\section*{Arrival probability of thermalised sputtered atoms}

\subsection*{1. Premises and conventions}

A sputtered atom has been slowed to the gas temperature between a target in the plane $x=0$ and a substrate in the plane $x=d$. It then diffuses until it sticks to one of the two. The quantity sought is the probability $P(x_0)$ that an atom thermalised at $x_0$ finally sticks to the substrate.

\begin{enumerate}
\item The surfaces are parallel and unbounded sideways. Lateral coordinates are integrated out, so $n(x,t)\,dx$ is the probability that the atom is still free and lies in $dx$ at time $t$.
\item The gas is at rest, with uniform temperature $T$, pressure $p_g$ and number density $n_g=p_g/(k_BT)$. Its atoms have mass $M$ and a Maxwell velocity distribution.
\item The sputtered atom has mass $m$, is neutral, feels no external force and collides with gas atoms alone. Collisions are those of hard spheres whose centres approach to an assumed distance $\delta$.
\item The velocity distribution of the free atom has the first-order drifting form
\begin{equation}
f(x,\mathbf v,t)=n\,f_M(v)\left(1+\frac{m u v_x}{k_BT}\right),\qquad
f_M(v)=\left(\frac{m}{2\pi k_BT}\right)^{3/2}e^{-mv^2/2k_BT},
\end{equation}
with a drift parameter $u(x,t)$. This form is used at every $x$ from $0$ to $d$, the surfaces included.
\item The flux follows the density gradient without delay: the term $m\,\partial J/\partial t$ is dropped from the momentum balance.
\item An atom that strikes the target sticks with probability $s_t$, and one that strikes the substrate sticks with probability $s_s$. Both lie in $0<s\le 1$ and do not depend on speed or angle. Atoms that do not stick return to the gas at once; atoms that stick stay.
\end{enumerate}

The flux $J$ counts positive towards the substrate. A prime denotes $\partial/\partial x$. The mean thermal speed of the sputtered atom is
\begin{equation}
\bar v=\sqrt{\frac{8k_BT}{\pi m}} .
\end{equation}

\subsection*{2. Flux and one-sided fluxes}

The net flux is the integral of $v_xf$ over all velocities. The isotropic part of $f$ gives zero, since its integrand is odd in $v_x$. With $\langle v_x^2\rangle=k_BT/m$ the drift part gives
\begin{equation}
J=\int v_x f\,d^3v=n\,\frac{mu}{k_BT}\,\langle v_x^2\rangle=nu .
\end{equation}
Thus $u$ is the mean velocity of the free atoms.

Now take the atoms with $v_x>0$ alone. The isotropic part contributes
\begin{equation}
n\int_0^\infty v_x\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv_x^2/2k_BT}\,dv_x
=n\sqrt{\frac{k_BT}{2\pi m}}=\frac{n\bar v}{4}.
\end{equation}
The drift part has an integrand proportional to $v_x^2f_M$, which is even in $v_x$. The half-space $v_x>0$ therefore supplies half of the net flux. With $\Gamma_+$ and $\Gamma_-$ for the magnitudes of the fluxes towards substrate and target,
\begin{equation}
\Gamma_+=\frac{n\bar v}{4}+\frac J2,\qquad
\Gamma_-=\frac{n\bar v}{4}-\frac J2,\qquad
\Gamma_+-\Gamma_-=J .
\end{equation}

\subsection*{3. Diffusion coefficient}

Let $\mathbf g=\mathbf v-\mathbf w$ be the velocity relative to a gas atom of velocity $\mathbf w$, and $\mu=mM/(m+M)$ the reduced mass. Hard spheres scatter isotropically in the centre-of-mass frame, so the relative velocity after a collision averages to zero. The sputtered atom then loses the mean momentum $\mu\mathbf g$ per collision. Collisions occur at the rate $n_g\pi\delta^2g$, which makes the mean friction force on one atom
\begin{equation}
F_x=-n_g\pi\delta^2\mu\,\langle g\,g_x\rangle .
\end{equation}

For the average, write $\mathbf v=\mathbf C+\frac{M}{m+M}\mathbf g$ with the centre-of-mass velocity $\mathbf C$. The product of the two Maxwell distributions factorises into one for $\mathbf C$ with mass $m+M$ and one for $\mathbf g$ with mass $\mu$. The drift factor becomes
\begin{equation}
1+\frac{muv_x}{k_BT}=1+\frac{muC_x}{k_BT}+\frac{\mu u g_x}{k_BT}.
\end{equation}
The first term gives zero because $g\,g_x$ is odd in $g_x$. The second gives zero because $\langle C_x\rangle=0$. The third remains. By isotropy $\langle g\,g_x^2\rangle=\langle g^3\rangle/3$, and for a Maxwell distribution of mass $\mu$
\begin{equation}
\langle g^3\rangle=\frac{4k_BT}{\mu}\,\bar g,\qquad \bar g=\sqrt{\frac{8k_BT}{\pi\mu}} .
\end{equation}
Hence
\begin{equation}
\langle g\,g_x\rangle=\frac{\mu u}{k_BT}\,\frac{\langle g^3\rangle}{3}=\frac43\,\bar g\,u,
\qquad F_x=-\zeta u,\qquad \zeta=\frac43\,n_g\pi\delta^2\mu\bar g .
\end{equation}

The momentum flux is $\int mv_x^2f\,d^3v=nk_BT$, since the drift part is odd in $v_x$. The momentum balance reads
\begin{equation}
m\frac{\partial J}{\partial t}+k_BT\,n'=-\zeta nu=-\zeta J .
\end{equation}
By premise 5 the first term is dropped. This leaves Fick's law,
\begin{equation}
J=-Dn',\qquad D=\frac{k_BT}{\zeta}=\frac{3k_BT}{4\pi\delta^2n_g\mu\bar g}=\frac{3\bar g}{32\,n_g\delta^2},
\end{equation}
where the last form uses $k_BT/\mu=\pi\bar g^2/8$. Conservation of free atoms, $\partial n/\partial t=-J'$, then gives
\begin{equation}
\frac{\partial n}{\partial t}=Dn'',\qquad 0<x<d .
\end{equation}

\subsection*{4. Boundary conditions}

At the substrate the incident flux is $\Gamma_+$ and the returning flux is $\Gamma_-=(1-s_s)\Gamma_+$. The net flux is the sticking flux:
\begin{equation}
J=s_s\Gamma_+=s_s\left(\frac{n\bar v}{4}+\frac J2\right).
\end{equation}
Collecting the terms in $J$,
\begin{equation}
J\left(1-\frac{s_s}{2}\right)=\frac{s_sn\bar v}{4}
\quad\Longrightarrow\quad
J(d,t)=\frac{s_s\bar v}{2(2-s_s)}\,n(d,t).
\end{equation}
Inserting $J=-Dn'$ turns this into a condition with one length:
\begin{equation}
n'(d,t)=-\frac{n(d,t)}{b_s},\qquad b_s=\frac{2D(2-s_s)}{s_s\bar v}.
\end{equation}

At the target the incident flux is $\Gamma_-$ and the sticking flux is $-J=s_t\Gamma_-$. The same algebra with $J$ replaced by $-J$ yields
\begin{equation}
n'(0,t)=\frac{n(0,t)}{b_t},\qquad b_t=\frac{2D(2-s_t)}{s_t\bar v}.
\end{equation}
Continued as a straight line beyond a surface, the density reaches zero at the distance $b$ behind it. The sticking fluxes are
\begin{equation}
J_s(t)=\frac{D}{b_s}\,n(d,t),\qquad J_t(t)=\frac{D}{b_t}\,n(0,t).
\end{equation}

\subsection*{5. Every atom sticks in the end}

Let the start density $n(x,0)=\rho(x)$ be square-integrable with unit integral. Define $E(t)=\int_0^dn^2dx$. The diffusion equation, one integration by parts and the boundary conditions give
\begin{equation}
\frac{dE}{dt}=2D\,[nn']_0^d-2D\int_0^dn'^2dx
=-2D\left(\frac{n(d)^2}{b_s}+\frac{n(0)^2}{b_t}+\int_0^dn'^2dx\right).
\end{equation}
From $n(x)=n(0)+\int_0^xn'\,dy$ and the Cauchy--Schwarz inequality,
\begin{equation}
n(x)^2\le 2n(0)^2+2d\int_0^dn'^2dy .
\end{equation}
Integration over $x$ gives
\begin{equation}
E\le 2d\,n(0)^2+2d^2\int_0^dn'^2dx\le K\left(\frac{n(0)^2}{b_t}+\int_0^dn'^2dx\right),
\qquad K=2d\,\max(b_t,d).
\end{equation}
The bracket is at most the one in $dE/dt$, so $dE/dt\le-(2D/K)E$ and
\begin{equation}
E(t)\le E(0)\,e^{-2Dt/K}\to0 .
\end{equation}
For any bounded weight $\varphi(x)$ the Cauchy--Schwarz inequality then gives $\int_0^d\varphi n\,dx\to0$. With $\varphi=1$ this says that the probability of being free vanishes at long times. The probabilities of ending on substrate and target add up to one.

\subsection*{6. A weight that counts arrivals}

Multiply the diffusion equation by a time-independent weight $\varphi(x)$ and integrate by parts twice:
\begin{equation}
\frac{d}{dt}\int_0^d\varphi n\,dx
=D\,[\varphi n'-\varphi'n]_0^d+D\int_0^d\varphi''n\,dx .
\end{equation}
Replace $n'$ at both ends by the boundary conditions:
\begin{equation}
\frac{d}{dt}\int_0^d\varphi n\,dx
=-\frac{D\,n(d)}{b_s}\bigl[\varphi(d)+b_s\varphi'(d)\bigr]
-\frac{D\,n(0)}{b_t}\bigl[\varphi(0)-b_t\varphi'(0)\bigr]
+D\int_0^d\varphi''n\,dx .
\end{equation}
The right side reduces to $-J_s(t)$ if
\begin{equation}
\varphi''=0,\qquad \varphi(0)=b_t\varphi'(0),\qquad \varphi(d)+b_s\varphi'(d)=1 .
\end{equation}
The first two conditions require $\varphi=A(x+b_t)$. The third fixes $A(d+b_t+b_s)=1$. Therefore
\begin{equation}
\varphi(x)=\frac{x+b_t}{d+b_t+b_s}.
\end{equation}

Integrate $d(\int\varphi n\,dx)/dt=-J_s$ from $t=0$ to $\infty$. The integral $\int\varphi n\,dx$ starts at $\int\varphi\rho\,dx$ and ends at zero by section 5. The probability of ending on the substrate is thus
\begin{equation}
\int_0^\infty J_s\,dt=\int_0^d\varphi(x)\rho(x)\,dx .
\end{equation}
Let $\rho$ contract to the point $x_0$. Since $\varphi$ is continuous, the right side tends to $\varphi(x_0)$:
\begin{equation}
\boxed{\,P(x_0)=\frac{x_0+b_t}{d+b_t+b_s},\qquad b_{t,s}=\frac{2D(2-s_{t,s})}{s_{t,s}\,\bar v}\,}
\end{equation}

\subsection*{7. Second route: time-integrated density}

Let $U(x)=\int_0^\infty n\,dt$ for a start at $x_0$, and let $P_t$ and $P$ be the time-integrated fluxes into target and substrate. Integrating the diffusion equation over time gives $U''=0$ on either side of $x_0$, so $U$ is linear there. Its slopes are $P_t/D$ on the target side and $-P/D$ on the substrate side. The boundary conditions give $U(0)=b_tP_t/D$ and $U(d)=b_sP/D$. Continuity of $U$ at $x_0$ demands
\begin{equation}
\frac{P_t\,(b_t+x_0)}{D}=\frac{P\,(b_s+d-x_0)}{D},\qquad P_t+P=1 .
\end{equation}
Elimination of $P_t$ gives $(1-P)(b_t+x_0)=P(b_s+d-x_0)$, hence $P(d+b_t+b_s)=x_0+b_t$, as before.

\subsection*{8. Consequences}

\textbf{Extended start region.} Because $\varphi$ is linear, $\int\varphi\rho\,dx=\varphi(\langle x\rangle)$. Atoms thermalised over a range of positions reach the substrate with the probability that belongs to their mean position.

\textbf{Sticking.} With $\ell=2D/\bar v$ each length is $b=\ell(2/s-1)$. Write $S=d+b_t+b_s$. Differentiation gives
\begin{equation}
\frac{\partial P}{\partial s_s}=\frac{2\ell P}{s_s^2S}>0,\qquad
\frac{\partial P}{\partial s_t}=-\frac{2\ell(1-P)}{s_t^2S}<0 .
\end{equation}
Lower sticking on the substrate sends more atoms back to the target. For $s_s\to0$ at fixed $s_t$, $b_s\to\infty$ and $P\to0$.

\textbf{Number of impacts.} Since $J_s=s_s\Gamma_+$ at the substrate, the mean number of impacts there per thermalised atom is $P/s_s$.

\textbf{Pressure.} At fixed $T$, $D\propto1/p_g$, so $b_t=B_t/p_g$ and $b_s=B_s/p_g$ with constants $B_t$ and $B_s$. Then
\begin{equation}
P=\frac{x_0p_g+B_t}{d\,p_g+B_t+B_s},\qquad
\frac{\partial P}{\partial p_g}=\frac{x_0(B_t+B_s)-d\,B_t}{(d\,p_g+B_t+B_s)^2}.
\end{equation}
$P$ rises with pressure if $x_0/d>b_t/(b_t+b_s)$ and falls if the inequality is reversed. Its limit at high pressure is $x_0/d$.

\subsection*{9. Numerical illustration: tungsten in neon}

Tungsten atoms (183.84 amu) diffuse in neon process gas (20.18 amu) at 20 Pa and 400 K. The gap is $d=$ 50 mm, and the atoms are thermalised at $x_0=$ 20 mm. Sticking is $s_t=$ 1 on the target and $s_s=$ 0.7 on the substrate. The collision distance is assumed to be $\delta=$ 0.3 nm, so the results are those of the model.

\begin{enumerate}
\item Gas density: $n_g=p_g/(k_BT)=$ 3.62 × 10²¹ m$^{-3}$.
\item Mean speeds: $\bar g=$ 682 m/s for the tungsten--neon relative motion and $\bar v=$ 215 m/s for tungsten.
\item Diffusion coefficient: $D=3\bar g/(32n_g\delta^2)=$ 0.196 m$^2$/s.
\item Boundary lengths: $b_t=$ 1.83 mm and $b_s=$ 3.40 mm.
\item Arrival probability: $P=(x_0+b_t)/(d+b_t+b_s)=$ 0.395.
\end{enumerate}

The remaining fraction, 0.605, returns to the target. The mean number of substrate impacts per thermalised atom is $P/s_s=$ 0.565. Full sticking on both surfaces would give $P=$ 0.407; the incomplete sticking on the substrate lowers the arrival probability by 0.012.

The lines of $P$ against $x_0$ for different pressures all cross at $x_0=$ 17.5 mm, where $P=$ 0.350. Closer to the target a higher pressure lowers the arrival probability, closer to the substrate it raises it, and the lines approach the limit $x_0/d$. The gas temperature of 400 K, the gap of 50 mm, the collision distance of 0.3 nm and the sticking probabilities $s_t=$ 1 and $s_s=$ 0.7 are held fixed.

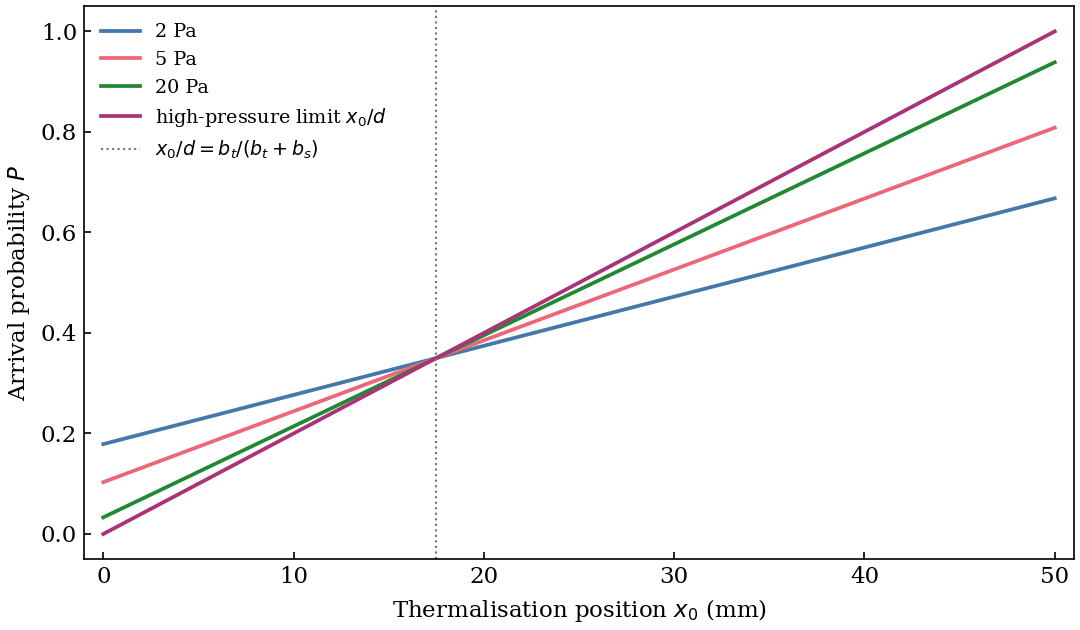

